# Triplet H···H: does full counterpoise overcorrect?

## Problem

Two hydrogen atoms A and B, with fixed nuclei $R=$ 2.0 Å apart, carry two electrons of parallel spin. The model basis is one normalised s Gaussian per atom, $\chi_A\propto e^{-\alpha r_A^2}$ and $\chi_B\propto e^{-\alpha r_B^2}$, with an assumed exponent $\alpha=$ 1.0 Å⁻². Use $k=e^2/4\pi\varepsilon_0=$ 14.400 eV Å and $\hbar^2/m=$ 7.6200 eV Å².

Split the interaction energy into electrostatics, exchange and a remainder $\Delta$, with each atom solved

1. with virtual-only counterpoise (own basis plus the partner's empty orbitals);
2. with full counterpoise (the whole dimer basis).

Which choice removes $\Delta$?

## Step 1: Find the remainder

Let $a,b$ be real, normalised, mirror-related atomic orbitals with overlap $s=\langle a|b\rangle$ and energy $\varepsilon=\langle a|h_A|a\rangle=\langle b|h_B|b\rangle$. Write $H=h_A(1)+h_B(2)+V$, where

$$V=\frac kR-\frac k{r_{1B}}-\frac k{r_{2A}}+\frac k{r_{12}}.$$

The Heitler–London energy is $E_{HL}=\langle ab|H|ab-ba\rangle/(1-s^2)$. Subtracting $2\varepsilon$ gives

$$E_{HL}-2\varepsilon=E_{elst}+E_{exch}+\Delta,$$

$$E_{elst}=\langle ab|V|ab\rangle,\qquad E_{exch}=\frac{s^2E_{elst}-\langle ab|V|ba\rangle}{1-s^2},$$

$$\Delta=-\frac{2s\left(\langle b|h_A|a\rangle-\varepsilon s\right)}{1-s^2}.$$

**Predict:** when must $\Delta$ vanish?

If $a$ is solved in a basis that contains $\chi_A$ and $\chi_B$, then $\langle\chi|h_A-\varepsilon|a\rangle=0$ for both functions. Since $b$ is a combination of them, $\Delta=0$.

## Step 2: Evaluate the integrals

The product $\chi_A\chi_B$ is $S=e^{-\alpha R^2/2}=$ 0.135 times a unit Gaussian density of exponent $2\alpha$ at the midpoint. Define

$$\phi(\gamma,d)=\frac{k\,\mathrm{erf}(\sqrt\gamma\,d)}d,\qquad \phi(\gamma,0)=2k\sqrt{\gamma/\pi}.$$

A unit density of exponent $2\alpha$ has potential energy magnitude $\phi(2\alpha,d)$ with a proton at distance $d$. Two such densities repel by $\phi(\alpha,d)$. Hence:

| Attraction magnitude | eV | Repulsion | eV |
|---|---|---|---|
| $v_0=\phi(2\alpha,0)$ | 22.979 | $M=\phi(\alpha,0)$ | 16.248 |
| $v_R=\phi(2\alpha,R)$ | 7.199 | $J=\phi(\alpha,R)$ | 7.166 |
| $v_m=S\phi(2\alpha,R/2)$ | 1.860 | $L=S\phi(\alpha,R/2)$ | 1.642 |
| | | $K=S^2\phi(\alpha,0)$ | 0.298 |

Applying $-\hbar^2\nabla^2/2m$ to a Gaussian gives the kinetic elements

$$t_0=\frac{3\hbar^2\alpha}{2m},\qquad t_1=\frac{\hbar^2\alpha}{2m}(3-\alpha R^2)S.$$

The elements of $h_A$ are therefore

- $h_{AA}=t_0-v_0=$ -11.5486 eV
- $h_{AB}=t_1-v_m=$ -2.3757 eV
- $h_{BB}=t_0-v_R=$ 4.2306 eV

## Step 3: Solve the atoms

**Predict:** which empty orbitals does B lend in the virtual-only scheme?

None: its one spatial orbital is occupied for this spin. Thus $a=\chi_A$ and $\varepsilon=h_{AA}$.

With full counterpoise, $\varepsilon$ is the lower root of

$$(h_{AA}-\varepsilon)(h_{BB}-\varepsilon)=(h_{AB}-\varepsilon S)^2,$$

which is -11.5898 eV. The orbital is $a=N(\chi_A+\lambda\chi_B)$, with

$$\lambda=\frac{h_{AA}-\varepsilon}{\varepsilon S-h_{AB}}=$$ 0.0510

and $N^{-2}=1+2\lambda S+\lambda^2$. Its mirror image is $b$.

## Step 4: Assemble the terms

For either scheme (virtual-only means $\lambda=0$, $N=1$),

$$s=N^2[(1+\lambda^2)S+2\lambda],$$

$$w=N^2(v_R+2\lambda v_m+\lambda^2v_0),$$

$$y=N^2[(1+\lambda^2)v_m+\lambda(v_R+v_0)],$$

$$j=N^4[(1+\lambda^4)J+2\lambda^2M+4\lambda(1+\lambda^2)L+4\lambda^2K],$$

$$\kappa=N^4[2\lambda^2(M+J)+4\lambda(1+\lambda^2)L+(1+\lambda^2)^2K].$$

Then $\langle ab|V|ab\rangle=k/R-2w+j$ and $\langle ab|V|ba\rangle=s^2k/R-2sy+\kappa$.

| Quantity | Virtual-only | Full |
|---|---|---|
| $s$ | 0.135 | 0.234 |
| $E_{elst}$ / meV | -32.8 | -110.8 |
| $E_{exch}$ / meV | 74.8 | 459.3 |
| $\Delta$ / meV | 224.1 | 0 |
| Sum / meV | 266.1 | 348.5 |

## Step 5: Check against the dimer

**Predict:** does $E_{HL}$ change between the columns?

It does not. Two parallel-spin electrons in two spatial functions have one determinant, so both orbital pairs give the full CI energy

$$E_{AB}=\frac kR+\frac{2(t_0-v_0-v_R)-2S(t_1-2v_m)+J-K}{1-S^2}=$$ -22.8310 eV.

Subtracting twice the atomic energy reproduces each sum:

- virtual-only: $E_{AB}-2h_{AA}=$ 266.1 meV
- full: $E_{AB}-2\varepsilon=$ 348.5 meV

## Answer

Full counterpoise removes $\Delta$. The overcorrection argument says that A should not borrow $\chi_B$, because B's electron occupies it in the dimer. Yet withholding $\chi_B$ leaves $\Delta=$ 224.1 meV, more than the electrostatic and exchange terms of that column together. With $\chi_B$ included, the interaction energy consists of electrostatics and exchange.

Does the virtual-only remainder outweigh electrostatics and exchange at other distances too? The plot varies $R$ at fixed $\alpha=$ 1.0 Å⁻². At the shortest distances shown the sum $E_{elst}+E_{exch}$ is larger, but the curves cross before the $R$ of the problem and $\Delta$ stays above the sum from there on, while full counterpoise keeps $\Delta$ at zero throughout.

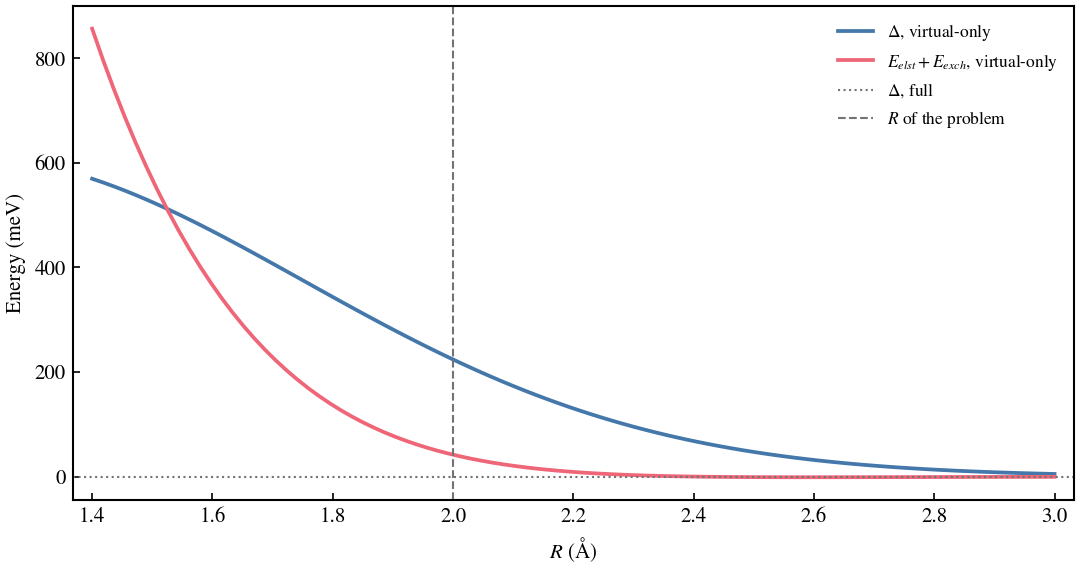

The proof extends to many-electron atoms solved by full CI in the dimer basis. There $(H_A-E_A)\Psi_A$ is orthogonal to every determinant of A's electrons in that basis, and the antisymmetrised product expands in those determinants. The same holds for B, so $\Delta=0$ again.